**Winding number and phase slips.** In a ring of coupled rotors, let $\phi_i$ be the angle from one hand to the next, taken the shorter way round, with anticlockwise turns on the page positive. Since the last rotor is also a neighbour of the first, the angles must add up to a whole number of turns:

$$w=\frac{1}{2\pi}\sum_i\phi_i .$$

This integer, the winding number, can be read from the line through the hand tips. The drawing shows two idealised, evenly twisted states; in a warm ring the hands would be irregular, but $w$ would still be an integer.

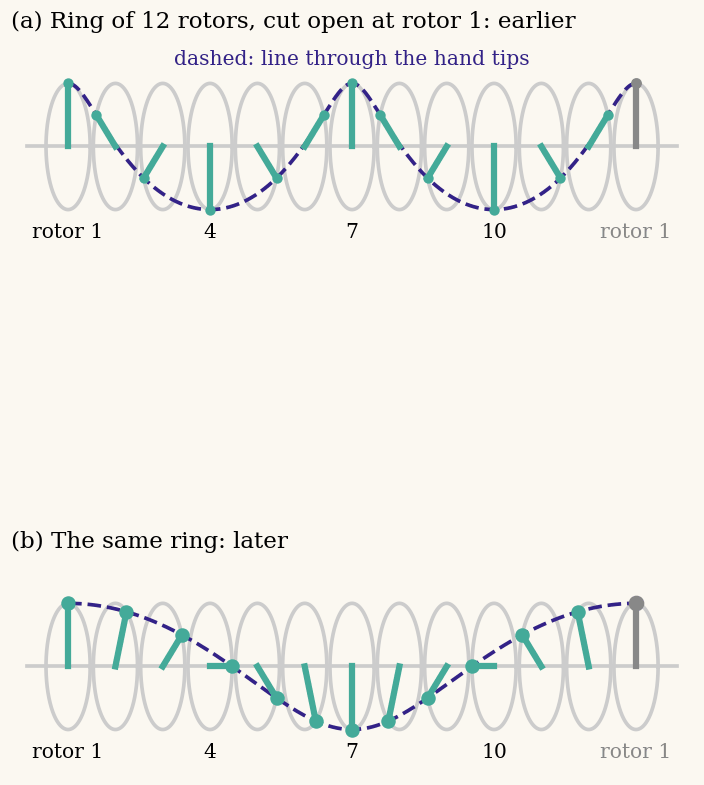

The magnitude of $w$ is the number of complete waves between the two drawings of rotor 1. The sign is not contained in the heights of the tips, because reversing the twist leaves every height unchanged. It lies in the widths of crests and troughs, measured along the grey axis.

Near a crest of an anticlockwise twist, the hand on the right leans left and the hand on the left leans right. Both tips move towards the crest and narrow it. Near a trough they move apart. Narrow crests and broad troughs therefore mean $w>0$, and the opposite pattern means $w<0$. Panel (a) has the first pattern. Comparing the single trough of panel (b) with its crest, which continues across the cut, gives the other sign.

The two wave counts must therefore be added to find the change: between the panels, $w$ has fallen by three. Smooth motion cannot alter an integer unless some bond passes through half a turn. When $\phi_i$ grows past $\pi$, the shorter way round changes sides, $\phi_i$ jumps to $-\pi$, and $w$ drops by one. This is a phase slip. At least three occurred here; any further slips must have cancelled in pairs, and the two panels cannot reveal them.

The sign also matters for the forces. With bond energy $K(1-\cos\phi)$, where $K$ is the coupling strength, each bond carries a torque $K\sin\phi$. For an even twist of 12 bonds, $\phi=2\pi w/12$, so the torque goes from $0.87K$ in panel (a) to $-0.50K$ in panel (b). Two net slips would have left the ring untwisted; the third wound it the other way.

A chain of unbreakable springs has no such process: its total stretch is conserved and can sustain a tension, which carries long-wave sound. In a long rotor ring, slips in both directions average the torque to practically zero. Without that lasting tension, long momentum waves spread by diffusion, which removes the known cause of a heat conductivity that grows with length.